\section*{Edge-equalising dose as a function of pattern density}

\textbf{Lecturer.} The dose $D$ is the charge per unit area that the beam delivers inside an exposed shape. The resist at a point also collects energy from electrons that landed elsewhere. We describe this by a point-spread function with forward range $\alpha$, backscatter range $\beta>\alpha$ and energy ratio $\eta$:
\begin{equation}
f(r)=\frac{1}{1+\eta}\left[\frac{e^{-r^2/\alpha^2}}{\pi\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\pi\beta^2}\right].
\label{psf}
\end{equation}
Its integral over the plane is 1, and $\eta$ is the backscattered energy divided by the forward energy. The exposure $E$ is the dose pattern convolved with $f$, so $E$ has the unit of a dose.

\textbf{Student.} What turns an exposure into a printed edge?

\textbf{Lecturer.} A threshold. We assume that the resist contour lies where $E=E_{\mathrm{th}}$, with the same $E_{\mathrm{th}}$ everywhere on the plate. An edge is on target when this contour coincides with the designed edge. The pattern consists of parallel lines, endless along $y$, of width $w$ and separated by gaps $g$. The pitch is $p=w+g$ and the density is $\rho=w/p$. The array is endless along $x$ too, and all its lines receive the same dose $D$.

\subsection*{Problem 1: the forward share at an edge}

Find the forward contribution to the exposure at the edge of a line, and state what it demands of $w$ and $g$.

\medskip
\textbf{Solution.}

\textbf{Lecturer.} Integrate each Gaussian in \eqref{psf} over $y$. With $s$ standing for $\alpha$ or $\beta$, this leaves
\begin{equation}
G_s(x)=\frac{e^{-x^2/s^2}}{s\sqrt{\pi}},\qquad \int_{-\infty}^{\infty}G_s(x)\,dx=1 .
\end{equation}
The exposure then splits into two parts,
\begin{equation}
E(x)=\frac{D}{1+\eta}\,\bigl[F(x)+\eta B(x)\bigr],
\label{split}
\end{equation}
where $F$ and $B$ are the integrals of $G_\alpha(x-x')$ and $G_\beta(x-x')$ over all exposed $x'$.

\textbf{Student.} So at an edge $F$ is one half, because half the Gaussian lies over the line?

\textbf{Lecturer.} That is the value for an exposed half-plane. A line that fills $0<x'<w$ gives at its edge $x=0$
\begin{equation}
\int_0^w G_\alpha(x')\,dx'=\tfrac12\,\mathrm{erf}\!\left(\frac{w}{\alpha}\right).
\end{equation}
Compared with the half-plane, the region beyond $x'=w$ is partly unexposed, which removes at most $\tfrac12\mathrm{erfc}(w/\alpha)$. The neighbours across the gap, at $x'<-g$, add at most $\tfrac12\mathrm{erfc}(g/\alpha)$. Hence
\begin{equation}
-\tfrac12\,\mathrm{erfc}\!\left(\frac{w}{\alpha}\right)\le F_{\mathrm{edge}}-\tfrac12\le \tfrac12\,\mathrm{erfc}\!\left(\frac{g}{\alpha}\right).
\label{fbound}
\end{equation}

\textbf{Student.} Why should I care about the gap, if my features are wide?

\textbf{Lecturer.} Because the upper bound contains $g$ and not $w$. Wide lines with narrow gaps receive forward energy from the neighbouring line. The value $F_{\mathrm{edge}}=\tfrac12$ follows when both $w\gg\alpha$ and $g\gg\alpha$.

\textbf{Student.} And at the corner of a rectangle?

\textbf{Lecturer.} The two-dimensional Gaussian is a product of one factor in $x$ and one in $y$. At a right-angled convex corner of a large rectangle each factor gives one half, so the forward share is $\tfrac14$. What we derive here therefore concerns straight edges, many $\alpha$ away from corners.

\subsection*{Problem 2: the backscattered share}

Show that the backscattered share at an edge tends to $\rho$ when the pitch is small against $\beta$, and bound the deviation.

\medskip
\textbf{Solution.}

\textbf{Student.} Half of the backscatter Gaussian lies on each side of the edge as well. Why isn't this share one half too?

\textbf{Lecturer.} Because that Gaussian spans many lines and gaps on both sides. It averages the pattern, whereas the forward Gaussian sees one edge. To make this quantitative, put the centre of a line at $x=0$ and expand the pattern, which is 1 on lines and 0 in gaps:
\begin{equation}
\chi(x)=\rho+\sum_{n=1}^{\infty}\frac{2\sin(\pi n\rho)}{\pi n}\cos\frac{2\pi n x}{p}.
\end{equation}
Convolution with $G_\beta$ multiplies $\cos kx$ by
\begin{equation}
\int_{-\infty}^{\infty}G_\beta(x)\cos(kx)\,dx=e^{-k^2\beta^2/4}.
\end{equation}
For $k=2\pi n/p$ this factor is $q^{n^2}$, with
\begin{equation}
q=e^{-\pi^2\beta^2/p^2}.
\end{equation}
The edge lies at $x=\rho p/2$, where the cosine equals $\cos(\pi n\rho)$. With $2\sin\theta\cos\theta=\sin 2\theta$ we get
\begin{equation}
B_{\mathrm{edge}}=\rho+\sum_{n=1}^{\infty}\frac{\sin(2\pi n\rho)}{\pi n}\,q^{n^2}.
\label{bedge}
\end{equation}

\textbf{Student.} An infinite sum of corrections doesn't reassure me.

\textbf{Lecturer.} Bound it term by term. Since $|\sin|\le1$, $1/n\le1$ and $q^{n^2}\le q^n$, a geometric series remains:
\begin{equation}
|B_{\mathrm{edge}}-\rho|\le\frac{1}{\pi}\,\frac{q}{1-q}.
\label{bbound}
\end{equation}
As $p/\beta\to0$, $q$ tends to zero and $B_{\mathrm{edge}}\to\rho$. At any other $x$ the terms of the series are at most $2q^{n^2}/(\pi n)$ in magnitude, so twice this bound holds for $|B(x)-\rho|$, and $B\to\rho$ there too.

\textbf{Student.} What if the pattern isn't periodic?

\textbf{Lecturer.} Then $B$ at a point is the exposed area fraction weighted with the backscatter Gaussian around that point. Calling the density uniform over the backscatter range means that this weighted fraction equals $\rho$ at every point, on the edges and between them.

\subsection*{Problem 3: the dose that equalises the edges}

Find $D(\rho)$ such that the edges print on target at every density. Express it through $D_{\mathrm{iso}}$, the dose in the limit $\rho\to0$.

\medskip
\textbf{Solution.}

\textbf{Lecturer.} Insert $F_{\mathrm{edge}}=\tfrac12$ and $B_{\mathrm{edge}}=\rho$ into \eqref{split} and demand the threshold:
\begin{equation}
\frac{D(\rho)}{1+\eta}\left(\frac12+\eta\rho\right)=E_{\mathrm{th}}.
\label{balance}
\end{equation}
At $\rho=0$ this reads $D_{\mathrm{iso}}=2(1+\eta)E_{\mathrm{th}}$. Eliminating $E_{\mathrm{th}}$ gives
\begin{equation}
\boxed{D(\rho)=\frac{D_{\mathrm{iso}}}{1+2\eta\rho}}
\label{law}
\end{equation}

\textbf{Student.} Where does the 2 come from? The total energy in the middle of a line goes as $1+\eta\rho$.

\textbf{Lecturer.} In the middle of a wide line $F=1$, and equal exposure there would indeed need $D\propto1/(1+\eta\rho)$. That is a different condition. At the edge the forward share has dropped to one half while the backscattered share is still $\rho$. The ratio of backscattered to forward energy is therefore $2\eta\rho$ at the edge and $\eta\rho$ in the middle.

\textbf{Student.} Does the line still print, and does the gap stay below threshold?

\textbf{Lecturer.} Take the two middles. With $F=1$ in the line, $F=0$ in the gap and $B=\rho$ in both, \eqref{split} and \eqref{balance} give
\begin{equation}
E_{\mathrm{line}}-E_{\mathrm{th}}=E_{\mathrm{th}}-E_{\mathrm{gap}}=\frac{D(\rho)}{2(1+\eta)}>0 .
\end{equation}
The threshold lies midway between the two levels at every density.

\textbf{Student.} But when I lower the dose of one line, I lower its neighbours too, so their backscatter drops. Don't I have to iterate?

\textbf{Lecturer.} Equation \eqref{balance} already contains this, because $D$ multiplies both shares. You can also iterate. Compute the backscatter with the previous dose $D_j$ and adjust the forward part:
\begin{equation}
D_{j+1}=D_{\mathrm{iso}}-2\eta\rho\,D_j .
\end{equation}
Starting from $D_0=D_{\mathrm{iso}}$, you build the partial sums of $D_{\mathrm{iso}}\sum_m(-2\eta\rho)^m$. For $2\eta\rho<1$ they converge to \eqref{law}. For $2\eta\rho\ge1$ this iteration fails to converge, although \eqref{law} still solves \eqref{balance}.

\subsection*{Problem 4: where the edge goes at another dose}

An array of density $\rho$ is written with an arbitrary dose $D$. Find the outward displacement $x$ of each edge.

\medskip
\textbf{Solution.}

\textbf{Lecturer.} Measure $x$ from the designed edge into the gap. As long as the contour stays many $\alpha$ from the other edges, $F=\tfrac12\mathrm{erfc}(x/\alpha)$, and $B=\rho$ as before. The threshold condition is
\begin{equation}
D\left[\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{\alpha}\right)+\eta\rho\right]=\frac{D_{\mathrm{iso}}}{2}.
\end{equation}
With $\mathrm{erfc}=1-\mathrm{erf}$ this becomes
\begin{equation}
\mathrm{erf}\!\left(\frac{x}{\alpha}\right)=1+2\eta\rho-\frac{D_{\mathrm{iso}}}{D}.
\label{shift}
\end{equation}

\textbf{Student.} Then let me test your factor of 2. What happens with my mid-line rule?

\textbf{Lecturer.} Put the three candidates into \eqref{shift}:
\begin{equation}
\mathrm{erf}\!\left(\frac{x}{\alpha}\right)=
\begin{cases}
2\eta\rho, & D=D_{\mathrm{iso}},\\
\eta\rho, & D=D_{\mathrm{iso}}/(1+\eta\rho),\\
0, & D=D_{\mathrm{iso}}/(1+2\eta\rho).
\end{cases}
\label{cases}
\end{equation}
The mid-line rule halves the error function of the displacement but leaves the lines too wide. Each line has two edges, so its width grows by $2x$.

\textbf{Student.} And if $2\eta\rho$ exceeds 1 at uncorrected dose? An error function can't do that.

\textbf{Lecturer.} Then there is no contour in the gap. The backscatter level $D_{\mathrm{iso}}\eta\rho/(1+\eta)$ alone is above $E_{\mathrm{th}}=D_{\mathrm{iso}}/[2(1+\eta)]$, so the whole gap is exposed beyond threshold.

\subsection*{Problem 5: dose errors and the reference dose}

(a) Find how far an edge moves for a small relative dose error about $D(\rho)$. (b) Relate $D_{\mathrm{iso}}$ to the dose $D_{\mathrm{lone}}$ that puts the edges of a single line of width $w$ on target.

\medskip
\textbf{Solution.}

\textbf{Student.} For (a), if all edges are on target, surely all arrays are now equivalent?

\textbf{Lecturer.} Differentiate \eqref{shift} with respect to $D$ and set $x=0$:
\begin{equation}
\frac{2}{\sqrt{\pi}\,\alpha}\,\frac{dx}{dD}=\frac{D_{\mathrm{iso}}}{D^2}
\quad\Longrightarrow\quad
\frac{dx}{d\ln D}=\frac{\sqrt{\pi}\,\alpha}{2}\,(1+2\eta\rho).
\label{latitude}
\end{equation}
The positions are equal, but the sensitivity to a dose error grows with density. The correction restores the place of the edge and not its relative steepness.

\textbf{Student.} For (b), can't I take $D_{\mathrm{iso}}$ straight from a single line?

\textbf{Lecturer.} A single line also scatters energy back onto its own edges. Its edge exposure contains $\tfrac12\mathrm{erf}(w/\alpha)$ from the forward part and $\tfrac12\eta\,\mathrm{erf}(w/\beta)$ from the backscatter. Setting the exposure to $E_{\mathrm{th}}$ gives
\begin{equation}
D_{\mathrm{lone}}=\frac{D_{\mathrm{iso}}}{\mathrm{erf}(w/\alpha)+\eta\,\mathrm{erf}(w/\beta)}.
\label{lone}
\end{equation}
For $\alpha\ll w\ll\beta$ the denominator tends to 1 and the two doses coincide. At finite $w$, \eqref{lone} converts one into the other.

\subsection*{Problem 6: line arrays on a chromium-on-quartz mask}

A 50 kV beam writes three large line arrays in resist on a chromium-on-quartz mask. Each has a pitch of 1 µm, and the densities are 0.25, 0.5 and 0.75. Model the resist on its plate with assumed values $\alpha=$ 50 nm, $\beta=$ 10 µm and $\eta=$ 0.6, and an assumed reference dose $D_{\mathrm{iso}}=$ 1 C/m$^2$. Find the doses that put all edges on target, and the displacements that the other two rules of Problem 4 would cause.

\medskip
\textbf{Solution.}

\textbf{Student.} Where do the chromium and the quartz enter?

\textbf{Lecturer.} Through $\alpha$, $\beta$ and $\eta$, which stand for the whole stack at this beam voltage. They are assumed, so the results are those of the model plate.

\textbf{Student.} Then first show me that the premises hold.

\textbf{Lecturer.} The narrowest line and the narrowest gap both measure 250 nm. For them $\mathrm{erfc}(w/\alpha)=\mathrm{erfc}(g/\alpha)=$ 1.5 × 10⁻¹², and half of this bounds the forward deviation in \eqref{fbound}. For the backscatter, $\pi^2\beta^2/p^2=$ 987, and $q$ is the exponential of minus this number. The bound \eqref{bbound} is then smaller still than the forward one. So \eqref{law} applies to all three arrays.

For the half-filled array, $2\eta\rho=$ 0.600, and the dose is 1 C/m$^2$ divided by 1.60, which is 0.625 C/m$^2$. The other two follow in the same way:

\begin{center}
\begin{tabular}{ccccc}
$\rho$ & $w$ (nm) & $g$ (nm) & $D/D_{\mathrm{iso}}$ & $D$ (C/m$^2$)\\
\hline
0.25 & 250 & 750 & 0.769 & 0.769\\
0.5 & 500 & 500 & 0.625 & 0.625\\
0.75 & 750 & 250 & 0.526 & 0.526
\end{tabular}
\end{center}

\textbf{Student.} You used the limits one half and $\rho$. What if I add up the lines one by one?

\textbf{Lecturer.} Then the edge exposure is a sum of error functions, one pair per line for each Gaussian. Solving that sum for the dose reproduces all three entries to within a relative difference of 1 × 10⁻⁹.

\textbf{Student.} And what would I lose with the simpler rules?

\textbf{Lecturer.} Solve \eqref{cases} for $x$. The table gives the outward displacement per edge for the uncorrected dose, $x_0$, and for the mid-line rule, $x_{\mathrm m}$. The last column, $\delta$, is the first-order displacement from \eqref{latitude} when the corrected dose is one per cent too high.

\begin{center}
\begin{tabular}{cccc}
$\rho$ & $x_0$ (nm) & $x_{\mathrm m}$ (nm) & $\delta$ (nm)\\
\hline
0.25 & 13.6 & 6.69 & 0.576\\
0.5 & 29.8 & 13.6 & 0.709\\
0.75 & 58.2 & 21.1 & 0.842
\end{tabular}
\end{center}

At density 0.75 the uncorrected dose shrinks the gap from 250 nm to 134 nm. The mid-line rule leaves 208 nm, and the edge-equalising dose restores the design.

The displacement at the uncorrected dose climbs ever more steeply as the density rises, while under the mid-line rule it grows almost in proportion to $\rho$. The figure shows both solutions of \eqref{cases} against density, with $\alpha=$ 50 nm and $\eta=$ 0.6 held fixed. The horizontal line at zero marks the edge-equalising dose.

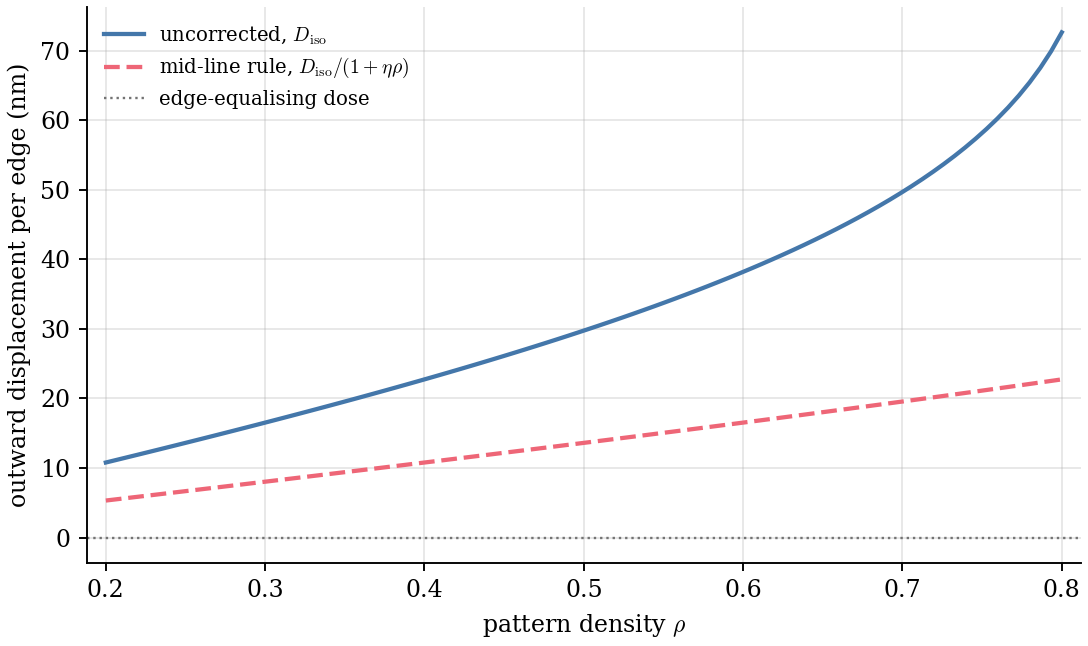

\textbf{Student.} Suppose I calibrate with a single line of 500 nm instead of knowing $D_{\mathrm{iso}}$.

\textbf{Lecturer.} By \eqref{lone} that line is on target at 0.967 C/m$^2$, which is 3.3 per cent below $D_{\mathrm{iso}}$. Multiply the calibrated dose by $\mathrm{erf}(w/\alpha)+\eta\,\mathrm{erf}(w/\beta)=$ 1.03 to recover $D_{\mathrm{iso}}$, and then divide by $1+2\eta\rho$ for each array.